# Mason's unilateral gain: common source versus common gate in a 65 nm nMOS

**Conventions.** Signals are small and sinusoidal, with time factor $e^{j\omega t}$ and peak phasors. Port currents flow into the two-port and $I = YV$, where $Y$ has entries $y_{ik} = g_{ik} + j b_{ik}$ with real $g_{ik}$ and $b_{ik}$. A superscript $T$ is the transpose, a star the complex conjugate of each entry, and a dagger the conjugate transpose. The power absorbed by the two-port is $P = \tfrac12\,\mathrm{Re}(V^\dagger I)$. A two-port is *passive* at a frequency if $P \ge 0$ for every $V$, and *active* otherwise. Power gain means power into the load divided by power into the input port.

The quantity studied here is

$$U = \frac{|y_{21}-y_{12}|^2}{4\,(g_{11}g_{22}-g_{12}g_{21})} = \frac{|\det(Y-Y^T)|}{\det(Y+Y^*)} .$$

The two forms agree because $\det(Y-Y^T) = (y_{21}-y_{12})^2$ and $Y+Y^*$ has the entries $2g_{ik}$. The denominator is abbreviated as $D = \det(Y+Y^*)$ and is taken to be nonzero.

## Problem 1. Gain without feedback

A two-port has $y_{12}=0$, $g_{11}>0$ and $g_{22}>0$. Find its largest power gain over all loads $Y_L = G_L + jB_L$ with $G_L>0$.

**Solution.** Since $y_{12}=0$, the input power does not depend on the load:

$$P_{in} = \tfrac12 g_{11}|V_1|^2 .$$

At the output, $I_2 = -Y_L V_2$ gives $V_2 = -y_{21}V_1/(y_{22}+Y_L)$, so the load receives

$$P_L = \tfrac12\,\frac{G_L\,|y_{21}|^2\,|V_1|^2}{(g_{22}+G_L)^2+(b_{22}+B_L)^2} .$$

The choice $B_L=-b_{22}$ removes the second square. Then $(g_{22}+G_L)^2 = 4g_{22}G_L + (g_{22}-G_L)^2 \ge 4g_{22}G_L$, with equality at $G_L=g_{22}$. The largest gain is therefore

$$G_{max} = \frac{|y_{21}|^2}{4g_{11}g_{22}} ,$$

which equals $U$ when $y_{12}=0$.

## Problem 2. Removing the feedback without loss

Now let $y_{12}\neq0$, with $g_{11}>0$ and $D>0$. Use susceptances and ideal transformers to make the reverse admittance vanish, and find the gain that results.

**Solution.** First connect susceptances that add $jB$ to $Y$, with

$$B = -\begin{pmatrix} b_{11} & b_{12}\\ b_{12} & b_{22}\end{pmatrix}.$$

This matrix is real and symmetric, so the added elements are lossless and reciprocal. The sum is

$$Y+jB = \begin{pmatrix} g_{11} & g_{12}\\ g_{21}+j(b_{21}-b_{12}) & g_{22}\end{pmatrix}.$$

Next, ideal transformers impose $V = NV'$ and $I' = N^TI$ with a real matrix $N$. They absorb no power, because $V'^\dagger I' = (NV')^\dagger I = V^\dagger I$. The new admittance matrix is $N^T(Y+jB)N$. Choose

$$N = \begin{pmatrix}1 & n\\ 0 & 1\end{pmatrix},\qquad n = -\frac{g_{12}}{g_{11}} .$$

Multiplying out gives

$$y'_{11}=g_{11},\qquad y'_{12}=n g_{11}+g_{12}=0,\qquad y'_{21}=y_{21}-y_{12},$$

$$g'_{22} = g_{22}+n(g_{12}+g_{21})+n^2g_{11} = g_{22}-\frac{g_{12}g_{21}}{g_{11}} = \frac{D}{4g_{11}} > 0 .$$

Problem 1 now applies to the primed two-port:

$$G_{max} = \frac{|y_{21}-y_{12}|^2}{4g_{11}g'_{22}} = U .$$

So $U$ is the largest power gain after this lossless removal of the feedback, which explains the name *unilateral gain*.

## Problem 3. Invariance under a lossless reciprocal embedding

The two-port is connected to the inner ports of a lossless reciprocal four-port, and the outer ports form a new two-port $Y'$. Show that $U'=U$. Assume that the four-port has an admittance matrix and that the inverses below exist.

**Solution.** Losslessness makes the four-port matrix anti-Hermitian, and reciprocity makes it symmetric. Together they make it $j$ times a real symmetric matrix. Split it into outer (a) and inner (b) pairs of ports:

$$I_a = jB_{aa}V_a + jB_{ab}V_b,\qquad I_b = jB_{ba}V_a + jB_{bb}V_b,\qquad B_{ab}=B_{ba}^T .$$

The current into the device is $YV_b = -I_b$, hence $V_b = -j(Y+jB_{bb})^{-1}B_{ba}V_a$. With $N=B_{ba}$,

$$Y' = jB_{aa} + N^T\,(Y+jB_{bb})^{-1}N .$$

The embedding thus consists of three kinds of step.

1. **Adding $jB$ with $B$ real and symmetric.** The symmetric term cancels in $Y-Y^T$ and the imaginary term cancels in $Y+Y^*$. Both determinants stay the same.
2. **Inversion, $Z=Y^{-1}$.** From
$$Z-Z^T = Z\,(Y^T-Y)\,Z^T,\qquad Z+Z^* = Z\,(Y+Y^*)\,Z^*$$
it follows that $|\det(Y-Y^T)|$ and $D$ are both multiplied by $|\det Z|^2$.
3. **Real congruence, $Y\to N^TYN$ with $\det N\ne0$.** Both determinants are multiplied by $(\det N)^2$.

The ratio survives each step, so $U'=U$. Step 2 also shows that $U$ has the same form in impedances:

$$U = \frac{|z_{21}-z_{12}|^2}{4\,(\mathrm{Re}\,z_{11}\,\mathrm{Re}\,z_{22}-\mathrm{Re}\,z_{12}\,\mathrm{Re}\,z_{21})} .$$

## Problem 4. Changing the common terminal

A MOSFET with its body tied to its source has three terminals. Let $Y$ describe it in common source, with port 1 at the gate and port 2 at the drain. Find the common-gate matrix (port 1 source, port 2 drain) and the common-drain matrix (port 1 gate, port 2 source), and compare $U$.

**Solution.** For common gate the new port voltages are $V'_1=v_{sg}$ and $V'_2=v_{dg}$. Then $v_{gs}=-V'_1$ and $v_{ds}=V'_2-V'_1$. The new currents are $I'_1=-(I_1+I_2)$, by Kirchhoff's current law, and $I'_2=I_2$. In matrix form,

$$V=M_gV',\qquad I'=M_g^TI,\qquad M_g=\begin{pmatrix}-1&0\\-1&1\end{pmatrix}.$$

Hence

$$Y_{CG}=M_g^TYM_g=\begin{pmatrix} y_{11}+y_{12}+y_{21}+y_{22} & -(y_{12}+y_{22})\\ -(y_{21}+y_{22}) & y_{22}\end{pmatrix}.$$

For common drain, $v_{gs}=V'_1-V'_2$ and $v_{ds}=-V'_2$, which gives

$$M_d=\begin{pmatrix}1&-1\\0&-1\end{pmatrix},\qquad Y_{CD}=\begin{pmatrix} y_{11} & -(y_{11}+y_{12})\\ -(y_{11}+y_{21}) & y_{11}+y_{12}+y_{21}+y_{22}\end{pmatrix}.$$

Both changes are real congruences with determinant $-1$. By step 3 of Problem 3, $U$ is the same in all three connections. Since $(\det M)^2=1$, the numerator and the denominator of $U$ are even unchanged separately.

## Problem 5. Gain, activity and $f_{max}$

Show that $U>1$ implies activity. Then state conditions under which $U=1$ marks the highest frequency of power gain.

**Solution.** The absorbed power is $P=\tfrac14V^\dagger HV$ with the Hermitian matrix $H=Y+Y^\dagger$. Its determinant is

$$\det H = 4g_{11}g_{22}-|y_{12}+y_{21}^*|^2 .$$

Writing out real and imaginary parts,

$$|y_{12}+y_{21}^*|^2 = (g_{12}+g_{21})^2+(b_{12}-b_{21})^2 = |y_{21}-y_{12}|^2+4g_{12}g_{21} .$$

Therefore

$$\det H = D-|y_{21}-y_{12}|^2 = D\,(1-U) .$$

If $U>1$, then $D>0$, because the numerator of $U$ is not negative. So $\det H<0$, one eigenvalue of $H$ is negative, and its eigenvector is a drive for which $P<0$. The two-port is active.

Conversely, suppose $D>0$ and $g_{11}>0$. If $U\le1$, then $\det H\ge0$ and $H_{11}=2g_{11}>0$, so $H$ has no negative eigenvalue and the two-port is passive. In a lossless embedding the total power absorbed at the outer ports is then $P_{in}-P_L\ge0$, and the power gain cannot exceed 1. If $U>1$, the circuit of Problem 2 reaches the gain $U$.

Let $D>0$ and $g_{11}>0$ hold at all frequencies considered, and let $U$ fall continuously through 1 once. The frequency $f_{max}$ with $U(f_{max})=1$ then separates the range where lossless embedding can give power gain above 1 from the range where it cannot. By Problem 4 this frequency is common to all three connections.

## Problem 6. $U$ of a non-quasi-static MOSFET model

The model transistor has these elements, all positive:

- a gate resistance $R_g$ from the gate terminal to an inner gate node;
- $C_{gs}$ in series with a charging resistance $r_i$, from the inner gate to the source;
- $C_{gd}$ from the inner gate to the drain;
- $g_{ds}$ and $C_{ds}$ in parallel from drain to source;
- a current $g_mv_c$ from drain to source, where $v_c$ is the voltage across $C_{gs}$.

The time $\tau=r_iC_{gs}$ represents the delay of the channel charge, and $\tau=0$ is the quasi-static case. Find $U(\omega)$ and $f_{max}$.

**Solution.** Without $R_g$, the common-source matrix has the entries

$$p_{11}=\frac{j\omega C_{gs}}{1+j\omega\tau}+j\omega C_{gd},\qquad p_{12}=-j\omega C_{gd},$$

$$p_{21}=\frac{g_m}{1+j\omega\tau}-j\omega C_{gd},\qquad p_{22}=g_{ds}+j\omega(C_{gd}+C_{ds}) .$$

Let $\Delta=p_{11}p_{22}-p_{12}p_{21}$. The gate resistance adds $R_g$ to $z_{11}$ and leaves the other impedances alone. With $z_{22}=p_{11}/\Delta$ and $\mathrm{Re}\,p_{12}=0$, the impedance form of $U$, with numerator and denominator multiplied by $|\Delta|^2$, becomes

$$U=\frac{|p_{21}-p_{12}|^2}{4\left[g_{ds}\,\mathrm{Re}\,p_{11}+R_g\,\mathrm{Re}(p_{11}\Delta^*)\right]} .$$

Set $q=1+\omega^2\tau^2$ and $C_{gg}=C_{gs}+C_{gd}$. The parts are

$$|p_{21}-p_{12}|^2=\frac{g_m^2}{q},\qquad \mathrm{Re}\,p_{11}=\frac{\omega^2C_{gs}\tau}{q},$$

$$\mathrm{Re}(p_{11}\Delta^*)=\frac{\omega^2}{q}\left[g_{ds}(C_{gg}^2+\omega^2\tau^2C_{gd}^2)+g_mC_{gg}C_{gd}+\omega^2\tau C_{gs}C_{gd}^2\right].$$

The factor $q$ cancels, and

$$U(\omega)=\frac{g_m^2}{4\omega^2(\mathcal A+\mathcal B\omega^2)},$$

$$\mathcal A=g_{ds}(\tau C_{gs}+R_gC_{gg}^2)+R_gg_mC_{gg}C_{gd},\qquad \mathcal B=R_g\tau C_{gd}^2(C_{gs}+g_{ds}\tau) .$$

$C_{ds}$ has dropped out, as Problem 3 requires of a susceptance across a port.

The conditions of Problem 5 hold. $U$ is positive, so $D>0$. The input admittance is $y_{11}=1/(R_g+1/p_{11})$ with $\mathrm{Re}\,p_{11}>0$, so $g_{11}>0$. And $U$ falls steadily from arbitrarily large values towards zero. Setting $U=1$ gives a quadratic equation for $\omega^2$, whose positive root is

$$(2\pi f_{max})^2=\frac{g_m^2}{2\left(\mathcal A+\sqrt{\mathcal A^2+\mathcal Bg_m^2}\right)} .$$

For $\tau=0$ this reduces to

$$f_{max}=\frac{g_m}{4\pi\sqrt{R_gC_{gg}(g_{ds}C_{gg}+g_mC_{gd})}} .$$

Both $\mathcal A$ and $\mathcal B$ grow with $\tau$, so the charging delay lowers $U$ at every frequency and lowers $f_{max}$.

## Problem 7. The 65 nm nMOS in common source and common gate

Apply the model to an nMOS of gate length 65 nm. The element values are assumed: $g_m=$ 40 mA/V, $g_{ds}=$ 4 mA/V, $C_{gs}=$ 28 fF, $C_{gd}=$ 12 fF, $C_{ds}=$ 15 fF, $R_g=$ 6 Ω and $r_i=$ 5 Ω. Compare the two connections at 60 GHz and find $f_{max}$.

**Solution.** The delay is $\tau=$ 0.140 ps. Adding $R_g$ to $z_{11}$ and inverting gives the common-source matrix,

$$y_{11}=\frac{p_{11}}{1+R_gp_{11}},\quad y_{12}=\frac{p_{12}}{1+R_gp_{11}},\quad y_{21}=\frac{p_{21}}{1+R_gp_{11}},\quad y_{22}=p_{22}-\frac{R_gp_{12}p_{21}}{1+R_gp_{11}},$$

and Problem 4 turns it into the common-gate matrix. Admittances in the table are in mA/V.

| Quantity | Common source | Common gate |
|---|---|---|
| $\mathrm{Re}\,y_{11}$ | 1.89 | 44.6 |
| $\mathrm{Im}\,y_{11}$ | 14.8 | 11.5 |
| $\mathrm{Re}\,y_{12}$ | −0.403 | −3.87 |
| $\mathrm{Im}\,y_{12}$ | −4.47 | −6.76 |
| $\mathrm{Re}\,y_{21}$ | 38.8 | −43.1 |
| $\mathrm{Im}\,y_{21}$ | −10.1 | −1.13 |
| $\mathrm{Re}\,y_{22}$ | 4.27 | 4.27 |
| $\mathrm{Im}\,y_{22}$ | 11.2 | 11.2 |
| $\lvert y_{21}/y_{12}\rvert$ | 8.94 | 5.54 |
| $n=-g_{12}/g_{11}$ | 0.213 | 0.0868 |
| $U$ | 16.6 | 16.6 |

The common-gate input conductance is the larger one, and the ratio of forward to reverse admittance is larger in common source. The transformer ratio $n$ that removes the feedback differs as well. Yet $U$ is the same, 12.2 dB, so the circuit of Problem 2 reaches the same gain from either connection.

A lossless reciprocal embedding leaves $U$ unchanged too. Take the common-source device and place assumed inductive reactances of 40 Ω in series with the gate, 40 Ω in series with the drain, and 100 Ω between gate and drain. Solving the complete circuit gives $U=$ 16.6.

The formula of Problem 6 gives $f_{max}=$ 239 GHz for both connections. With $\tau=0$ and the other values kept, it would be 257 GHz. Below $f_{max}$ the model transistor is active in either connection. Above it the transistor is passive in either connection, and neither a change of common terminal nor a lossless reciprocal embedding can restore power gain above 1.

The frequency $f$ is varied in the plot of $U$ and $|y_{21}/y_{12}|$, with all element values of the transistor held fixed. The ratio of forward to reverse admittance is larger in common source than in common gate over the whole range shown, while a single curve gives $U$ for both connections. This curve falls through $U=1$ at $f_{max}=$ 239 GHz.

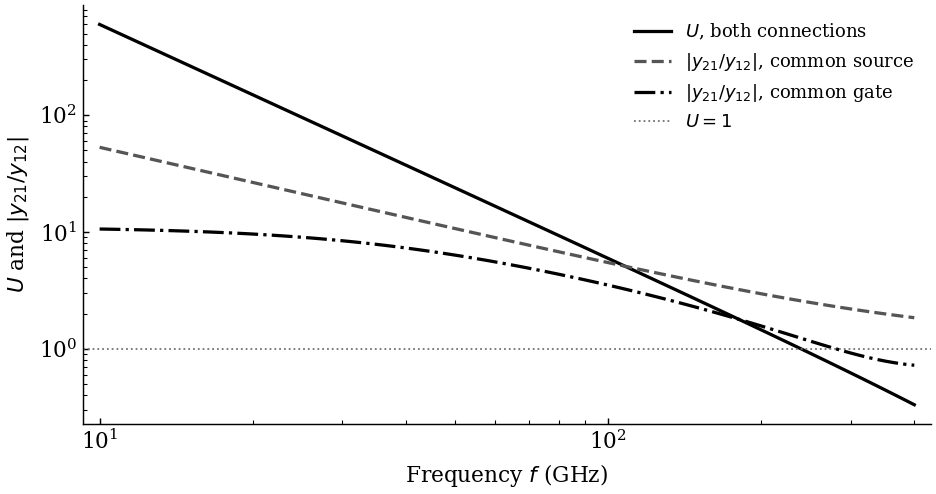

